# Effective evaporation coefficient of a dissociating compound

**Lecturer:** A solid compound MX evaporates from a flat surface by the reaction

$$\mathrm{MX(s)}\rightarrow \mathrm{M(g)}+\tfrac12\,\mathrm{X_2(g)}.$$

We take the temperature $T$ as uniform and constant, and the vapour as an ideal gas of atoms M and molecules $\mathrm{X_2}$. Free evaporation means that no emitted particle returns to the surface. A flux $J_i$ counts particles of species $i$ per unit area and time, and $m_i$ is the mass of one such particle. Boltzmann's constant is $k_B$, the gas constant is $R$, and the standard pressure $p^\circ$ is 10⁵ Pa. Reaction enthalpies and entropies refer to one mole of the reaction as written.

## Problem 1. The flux of one species

**Lecturer:** Find the flux with which the surface emits species $i$ into vacuum.

### Solution

**Lecturer:** First surround the surface with gas of species $i$ at the pressure $p_i$ that is in equilibrium with it. The number density is $p_i/k_BT$, and the velocity component $v$ towards the surface has the Maxwell distribution. The arriving flux is therefore

$$\frac{p_i}{k_BT}\int_0^\infty v\sqrt{\frac{m_i}{2\pi k_BT}}\;e^{-m_iv^2/2k_BT}\,dv=\frac{p_i}{s_i},\qquad s_i=\sqrt{2\pi m_ik_BT}.$$

Let $\alpha_i$, with $0<\alpha_i\le1$, be the fraction of these arrivals that the surface takes up. By detailed balance, the surface in equilibrium emits the species at the rate at which it takes it up. We assume that emission is fixed by the state of the surface, so that a surface in the same state emits the same flux into vacuum. This gives the Hertz–Knudsen law with the evaporation coefficient $\alpha_i$:

$$J_i=\frac{\alpha_i\,p_i}{s_i}.\tag{1}$$

**Student:** You have pumped the gas away. How can a pressure remain in the formula?

**Lecturer:** It now labels the state of the surface. If $\mu_i$ is the molar chemical potential of the species in the surface and $\mu_i^\circ$ that of its gas at $p^\circ$, then

$$p_i=p^\circ\exp\frac{\mu_i-\mu_i^\circ}{RT}.$$

We call $p_i$ the equivalent pressure, and $p_i/p^\circ$ is the activity of the species in the surface relative to the standard gas. We also assume that each $\alpha_i$ may depend on temperature but is independent of these activities.

## Problem 2. What the crystal imposes on its surface

**Lecturer:** Assume that the surface stays in equilibrium with the crystal beneath it, and that the chemical potential $\mu_{MX}$ of the crystal is fixed by the temperature. Find the relation between the two equivalent pressures.

### Solution

**Lecturer:** Equilibrium for the transfer of one formula unit from crystal to surface requires $\mu_M+\tfrac12\mu_{X_2}=\mu_{MX}$. Inserting $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ gives

$$\frac{p_M}{p^\circ}\left(\frac{p_{X_2}}{p^\circ}\right)^{1/2}=K,\qquad K=e^{-\Delta G^\circ/RT},\tag{2}$$

where $\Delta G^\circ=\mu_M^\circ+\tfrac12\mu_{X_2}^\circ-\mu_{MX}$.

**Student:** A solid that steadily loses matter is out of equilibrium. Why may you use an equilibrium constant?

**Lecturer:** The premise concerns the exchange between crystal and surface, which we take in the limit where it is fast compared with emission. The departure from equilibrium then lies in the step from surface to vacuum, and that step is described by Eq. (1).

**Student:** Even so, Eq. (2) is one equation for two pressures. I can double $p_M$, divide $p_{X_2}$ by four and still satisfy it.

**Lecturer:** Yes, the surface can be richer in M or richer in X at the same $K$. A second condition is needed to select one of these states.

## Problem 3. The ideal loss rate

**Lecturer:** Evaporation is called congruent when M and X atoms leave in the ratio in which the solid contains them. Find the congruent loss rate $J_{\rm id}$, in formula units per area and time, when both coefficients equal 1.

### Solution

**Student:** The reaction makes two atoms M for each molecule $\mathrm{X_2}$, so I would set $p_M=2p_{X_2}$.

**Lecturer:** The solid loses atoms through the fluxes, so the ratio of two applies to them. Each molecule carries two X atoms, and a loss rate $J$ of formula units means

$$J=J_M=2J_{X_2}.\tag{3}$$

With unit coefficients, Eq. (1) gives $p_M^{\rm id}=J_{\rm id}s_M$ and $p_{X_2}^{\rm id}=J_{\rm id}s_{X_2}/2$. Their ratio is $2\sqrt{m_M/m_{X_2}}$, which reduces to your value when the masses are equal. Substitution in Eq. (2) gives

$$K=\left(\frac{J_{\rm id}}{p^\circ}\right)^{3/2}s_M\left(\frac{s_{X_2}}{2}\right)^{1/2},$$

and solving for the rate,

$$J_{\rm id}=p^\circ\left(\frac{2K^2}{s_M^2\,s_{X_2}}\right)^{1/3}=\frac{2^{1/3}K^{2/3}\,p^\circ}{(2\pi k_BT)^{1/2}\,m_M^{1/3}\,m_{X_2}^{1/6}}.\tag{4}$$

## Problem 4. Two coefficients become one

**Lecturer:** Now allow arbitrary coefficients $\alpha_M$ and $\alpha_{X_2}$. Find the effective coefficient $\alpha_{\rm eff}=J/J_{\rm id}$ and the equivalent pressures of the congruent state, which we mark with a star.

### Solution

**Lecturer:** Equations (1) and (3) give

$$p_M^*=\frac{Js_M}{\alpha_M},\qquad p_{X_2}^*=\frac{Js_{X_2}}{2\alpha_{X_2}}.$$

These pressures must satisfy Eq. (2), so

$$K=\left(\frac{J}{p^\circ}\right)^{3/2}\frac{s_M}{\alpha_M}\left(\frac{s_{X_2}}{2\alpha_{X_2}}\right)^{1/2}.$$

The constant $K$ is the same as in Problem 3. Dividing one expression for it by the other leaves $(J/J_{\rm id})^{3/2}=\alpha_M\alpha_{X_2}^{1/2}$, and hence

$$\boxed{J=\alpha_{\rm eff}J_{\rm id},\qquad \alpha_{\rm eff}=\alpha_M^{2/3}\,\alpha_{X_2}^{1/3}.}\tag{5}$$

The exponents are the stoichiometric coefficients 1 and $\tfrac12$ divided by their sum $\tfrac32$. They equal the fractions of M and of $\mathrm{X_2}$ among the emitted particles. If both coefficients have the same value, $\alpha_{\rm eff}$ takes that value. Since it increases with each coefficient, it lies between the smaller and the larger.

**Student:** I don't believe the cube root. If $\alpha_M=1$ and $\alpha_{X_2}$ is 0.001, the molecules are the bottleneck, and the rate should be multiplied by 0.001 as well.

**Lecturer:** That would follow if $p_{X_2}$ kept its ideal value. Divide the starred pressures by the ideal ones:

$$\frac{p_M^*}{p_M^{\rm id}}=\frac{\alpha_{\rm eff}}{\alpha_M}=\left(\frac{\alpha_{X_2}}{\alpha_M}\right)^{1/3},\qquad \frac{p_{X_2}^*}{p_{X_2}^{\rm id}}=\frac{\alpha_{\rm eff}}{\alpha_{X_2}}=\left(\frac{\alpha_M}{\alpha_{X_2}}\right)^{2/3}.\tag{6}$$

In your example $p_{X_2}$ is multiplied by 100 and $p_M$ by 0.10, which leaves the product in Eq. (2) unchanged. The higher activity of the hindered species makes up for part of its small coefficient, and the lower activity of M slows the metal to match. Both fluxes end at 0.10 times their ideal values.

## Problem 5. Why the surface becomes congruent

**Student:** You imposed Eq. (3). What makes a surface obey it if it starts with some other composition?

**Lecturer:** Let $\Gamma$ be the number of M atoms minus the number of X atoms per unit area of the surface. Assume that $p_M$ increases continuously with $\Gamma$ over the range considered and that no second condensed phase forms. Show that the surface moves towards the starred state.

### Solution

**Lecturer:** The crystal supplies M and X in equal numbers, so $\Gamma$ changes through the difference of the emitted atom fluxes. Losing X raises it and losing M lowers it:

$$\frac{d\Gamma}{dt}=2J_{X_2}-J_M.$$

Write $p_M=u\,p_M^*$ with $u>0$. Equation (2) then requires $p_{X_2}=p_{X_2}^*/u^2$. By Eq. (1) the fluxes are $J_M=uJ$ and $2J_{X_2}=J/u^2$, where $J$ is the congruent rate of Eq. (5). Therefore

$$\frac{d\Gamma}{dt}=J\,\frac{1-u^3}{u^2}.\tag{7}$$

For $u<1$ the right side is positive, so $\Gamma$ and $u$ rise. For $u>1$ it is negative, so they fall. The single stationary state is $u=1$, and the surface approaches it from either side. Under these premises congruence is a consequence of the flux laws.

## Problem 6. The onset of droplets

**Student:** Then let me make $\alpha_M$ very small. Equation (6) drives $p_M^*$ as high as I like, but the metal must condense at some point.

**Lecturer:** That sets a limit on Eq. (5). Let $p_{\rm sat}$ be the vapour pressure of pure liquid M, and define the metal activity $a=p_M/p_{\rm sat}$. Assume that the liquid dissolves no X and appears as soon as $a$ reaches 1, with no nucleation barrier or curvature correction. Find the condition for a surface free of droplets.

### Solution

**Lecturer:** Let $p_d$ be the pressure of $\mathrm{X_2}$ at which compound and liquid coexist. Setting $p_M=p_{\rm sat}$ in Eq. (2) gives $K=(p_{\rm sat}/p^\circ)(p_d/p^\circ)^{1/2}$. At any other metal activity the same equation reads

$$p_{X_2}=\frac{p_d}{a^2}.\tag{8}$$

The congruence condition becomes

$$\frac{\alpha_M\,a^*p_{\rm sat}}{s_M}=\frac{2\alpha_{X_2}\,p_d}{(a^*)^2\,s_{X_2}},$$

so that

$$(a^*)^3=2\,\frac{\alpha_{X_2}}{\alpha_M}\sqrt{\frac{m_M}{m_{X_2}}}\;\frac{p_d}{p_{\rm sat}}.\tag{9}$$

The congruent surface is free of droplets when $a^*<1$. Its loss rate is $J=a^*\alpha_Mp_{\rm sat}/s_M$, which is below the ceiling $\alpha_Mp_{\rm sat}/s_M$. The rate depends on the weighted product of the coefficients, whereas the appearance of droplets depends on their ratio.

**Student:** What if Eq. (9) returns a value above 1?

**Lecturer:** The activity then rises to 1 and is held there by the liquid, so $u$ stops at $1/a^*$. On the bare part of the surface the X atoms leave with the flux $2\alpha_{X_2}p_d/s_{X_2}=(a^*)^2J$, and the M atoms with the smaller flux $J/a^*$. Here $J$ stands for the value of Eq. (5), which no longer equals either flux. The surplus metal feeds the droplets, and the bare surface decomposes at a rate proportional to the first power of $\alpha_{X_2}$.

## Problem 7. The effect of temperature

**Lecturer:** Split the reaction into the decomposition $\mathrm{MX(s)}\rightarrow\mathrm{M(l)}+\tfrac12\mathrm{X_2(g)}$, with subscript $d$, and the vaporisation $\mathrm{M(l)}\rightarrow\mathrm{M(g)}$, with subscript $v$. Take their standard enthalpies and entropies as constant, and let $\alpha_i=A_i\,e^{-E_i/RT}$ with constant $A_i$ and $E_i$. Find the apparent activation energy of the loss rate and the temperature at which droplets appear.

### Solution

**Lecturer:** The two equilibria give

$$\left(\frac{p_d}{p^\circ}\right)^{1/2}=\exp\left(\frac{\Delta S_d}{R}-\frac{\Delta H_d}{RT}\right),\qquad \frac{p_{\rm sat}}{p^\circ}=\exp\left(\frac{\Delta S_v}{R}-\frac{\Delta H_v}{RT}\right).$$

Their product is $K$, so the enthalpy of the whole reaction is $\Delta H=\Delta H_d+\Delta H_v$. By Eqs. (4) and (5), $J\sqrt T$ is proportional to $K^{2/3}\alpha_M^{2/3}\alpha_{X_2}^{1/3}$. We define the apparent activation energy from this quantity and obtain

$$E_{\rm app}=-R\,\frac{d\ln(J\sqrt T)}{d(1/T)}=\tfrac23\Delta H+\tfrac23E_M+\tfrac13E_{X_2}.\tag{10}$$

One third of the activation energy in the molecular coefficient thus appears in the loss rate. Inserting the same exponentials in Eq. (9) gives

$$(a^*)^3=\exp\left(B-\frac{Q}{RT}\right),\tag{11}$$

with

$$Q=2\Delta H_d-\Delta H_v+E_{X_2}-E_M,$$

$$B=\ln\left(\frac{2A_{X_2}}{A_M}\sqrt{\frac{m_M}{m_{X_2}}}\right)+\frac{2\Delta S_d-\Delta S_v}{R}.$$

When $Q$ and $B$ have the same sign, $a^*$ equals 1 at the positive temperature

$$T_{\rm on}=\frac{Q}{RB}.\tag{12}$$

**Student:** And the droplets appear above that temperature, because heating decomposes the compound?

**Lecturer:** Heating also speeds the removal of metal, and the sign of $Q$ decides between the two effects. For $Q>0$ the activity $a^*$ rises with temperature, and the congruent range lies below $T_{\rm on}$. For $Q<0$ it falls with temperature, and the congruent range lies above $T_{\rm on}$.

## Problem 8. A model of indium nitride

**Lecturer:** Take M as indium and $\mathrm{X_2}$ as nitrogen, with given masses of 114.82 amu for In and 28.014 amu for $\mathrm{N_2}$. All entries of the following table are assumed parameters of a model nitride, so the results belong to this model and are not measured properties of InN.

| Assumed parameter | Value |
|---|---|
| $\Delta H_d$ | 70 kJ/mol |
| $\Delta S_d$ | 100 J/(mol K) |
| $\Delta H_v$ | 240 kJ/mol |
| $\Delta S_v$ | 105 J/(mol K) |
| $\alpha_{\rm In}$, constant ($E_{\rm In}=0$) | 0.5 |
| $A_{\rm N_2}$ | 1 |
| $E_{\rm N_2}$ | 190 kJ/mol |
| Formula units per volume, $n$ | 3 × 10²⁸ m⁻³ |

At 750 K, check that the surface is free of droplets. Then find $\alpha_{\rm eff}$, the loss rate and the thickness lost in a time $t$ of 3600 s.

### Solution

**Lecturer:** The exponentials of Problem 7 give $p_{\rm sat}$ = 5.89 × 10⁻⁷ Pa, $p_d$ = 4.97 × 10⁵ Pa and $K$ = 1.31 × 10⁻¹¹. The nitrogen coefficient is $\alpha_{\rm N_2}$ = 5.85 × 10⁻¹⁴. Equation (9) then gives $a^*$ = 0.737, which is below 1, so Eq. (5) applies:

$$\alpha_{\rm eff}=\alpha_{\rm In}^{2/3}\,\alpha_{\rm N_2}^{1/3}.$$

Its value is 2.45 × 10⁻⁵. Equation (4) gives $J_{\rm id}$ = 7.96 × 10¹⁹ m⁻² s⁻¹, and the loss rate is $J$ = 1.95 × 10¹⁵ m⁻² s⁻¹. Each formula unit occupies the volume $1/n$, so the thickness lost is $Jt/n$ = 0.234 nm. The ideal rate would correspond to 9550 nm.

**Student:** Equation (8) now gives a nitrogen pressure of 9.15 × 10⁵ Pa. That exceeds the standard pressure, and we are supposed to be in vacuum.

**Lecturer:** It is the equivalent pressure, which measures the chemical potential of nitrogen in the surface. The emitted flux contains the product $\alpha_{\rm N_2}p_{\rm N_2}^*$. The nitrogen leaving therefore matches the flux that a gas at 5.36 × 10⁻⁸ Pa would deliver to a wall at the same temperature.

**Student:** I have another objection. With both coefficients equal to 1, Eq. (9) gives an activity $a_{\rm id}$ of 1.51 × 10⁴. Your ideal surface would carry droplets, so how can its rate be the reference?

**Lecturer:** Equation (4) defines $J_{\rm id}$ as a combination of $K$, the masses and the temperature, whether or not a surface attains it. Equation (5) requires $a^*<1$ for the coefficients that the surface has. By Eq. (6), $a^*=a_{\rm id}(\alpha_{\rm N_2}/\alpha_{\rm In})^{1/3}$, so the ratio $\alpha_{\rm N_2}/\alpha_{\rm In}$ must be below $a_{\rm id}^{-3}$ = 2.92 × 10⁻¹³. In the model this ratio is 1.17 × 10⁻¹³. The hindered release of nitrogen is what keeps the indium activity below saturation.

The fluxes of In and N atoms share one line of slope $\tfrac13$ until droplets appear at $\alpha_{\rm N_2}$ = 1.46 × 10⁻¹³, as the logarithmic plot against $\alpha_{\rm N_2}$ shows for $T$ = 750 K and $\alpha_{\rm In}$ = 0.5. Beyond that point Eq. (5) describes neither flux from the bare surface: indium stays at its ceiling of 2.64 × 10¹⁵ m⁻² s⁻¹, while nitrogen rises with the first power of $\alpha_{\rm N_2}$. The model value, 5.85 × 10⁻¹⁴, lies on the congruent side.

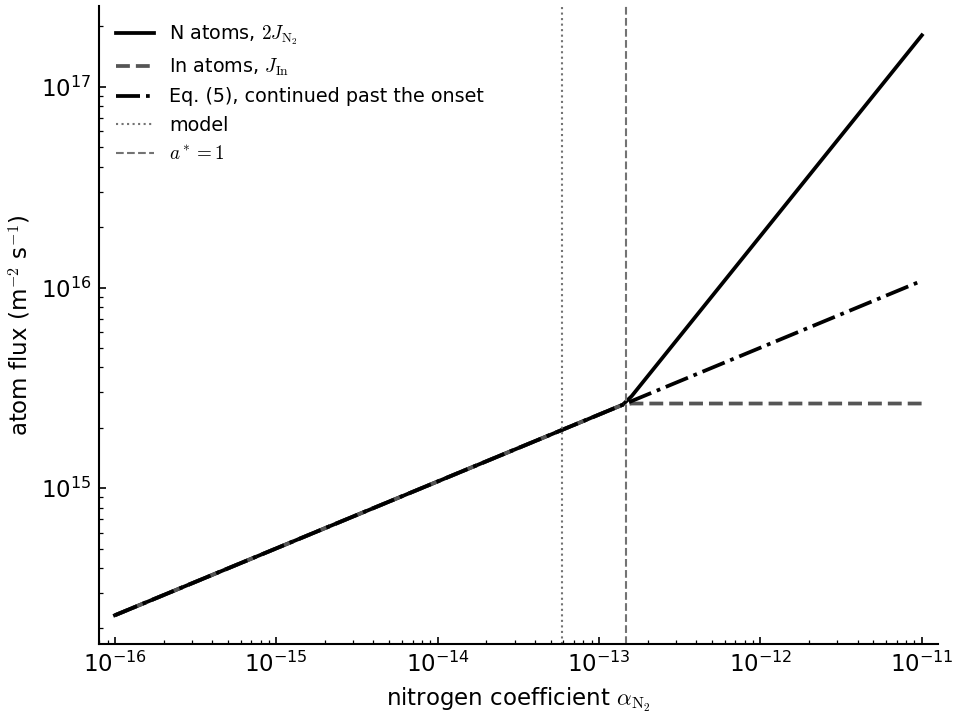

## Problem 9. How far the model nitride stays congruent

**Lecturer:** For the same model, find by what factor $\alpha_{\rm N_2}$ may rise at 750 K before droplets appear. Then, with the original parameters, find the onset temperature and the upper limit of the congruent loss rate.

### Solution

**Lecturer:** At fixed temperature and fixed $\alpha_{\rm In}$, both $J$ and $a^*$ are proportional to $\alpha_{\rm N_2}^{1/3}$. The activity reaches 1 when the nitrogen coefficient has grown by the factor $(a^*)^{-3}$ = 2.50. The loss rate has then grown by the smaller factor $1/a^*$ = 1.36.

For the temperature dependence, the parameters give $Q$ = 90 kJ/mol and $B$ = 13.5. Both are positive, so the surface is free of droplets below $T_{\rm on}$ = 801 K.

**Student:** Is that direction a result of the thermodynamics, or of the activation energy that you assumed for nitrogen?

**Lecturer:** It needs the activation energy. With temperature-independent coefficients, $Q$ would be $2\Delta H_d-\Delta H_v$ = −100 kJ/mol, and the indium activity would fall on heating. In this model it rises on heating because $E_{\rm N_2}$ exceeds 100 kJ/mol.

Equation (10) gives $E_{\rm app}$ = 270 kJ/mol, compared with $\tfrac23\Delta H$ = 207 kJ/mol for the ideal rate. Equations (4), (5) and (9) give the following values up to the onset.

| $T$ (K) | $\alpha_{\rm N_2}$ | $\alpha_{\rm eff}$ | $a^*$ | Thickness lost in 3600 s (nm) |
|---|---|---|---|---|
| 700 | 6.64 × 10⁻¹⁵ | 1.18 × 10⁻⁵ | 0.523 | 0.0110 |
| 750 | 5.85 × 10⁻¹⁴ | 2.45 × 10⁻⁵ | 0.737 | 0.234 |
| 801 | 4.04 × 10⁻¹³ | 4.66 × 10⁻⁵ | 1 | 3.52 |

**Student:** The rate also contains a factor $T^{-1/2}$. Could its maximum lie below the onset?

**Lecturer:** Equation (10) gives $d\ln J/dT=(E_{\rm app}-\tfrac12RT)/RT^2$. This is positive throughout the congruent range, because $E_{\rm app}$ exceeds $\tfrac12RT_{\rm on}$. The model nitride therefore evaporates congruently at the rate $\alpha_{\rm In}^{2/3}\alpha_{\rm N_2}^{1/3}J_{\rm id}$, which rises with temperature up to 801 K. There it reaches the ceiling $\alpha_{\rm In}p_{\rm sat}/s_{\rm In}$ = 2.94 × 10¹⁶ m⁻² s⁻¹, and liquid indium appears.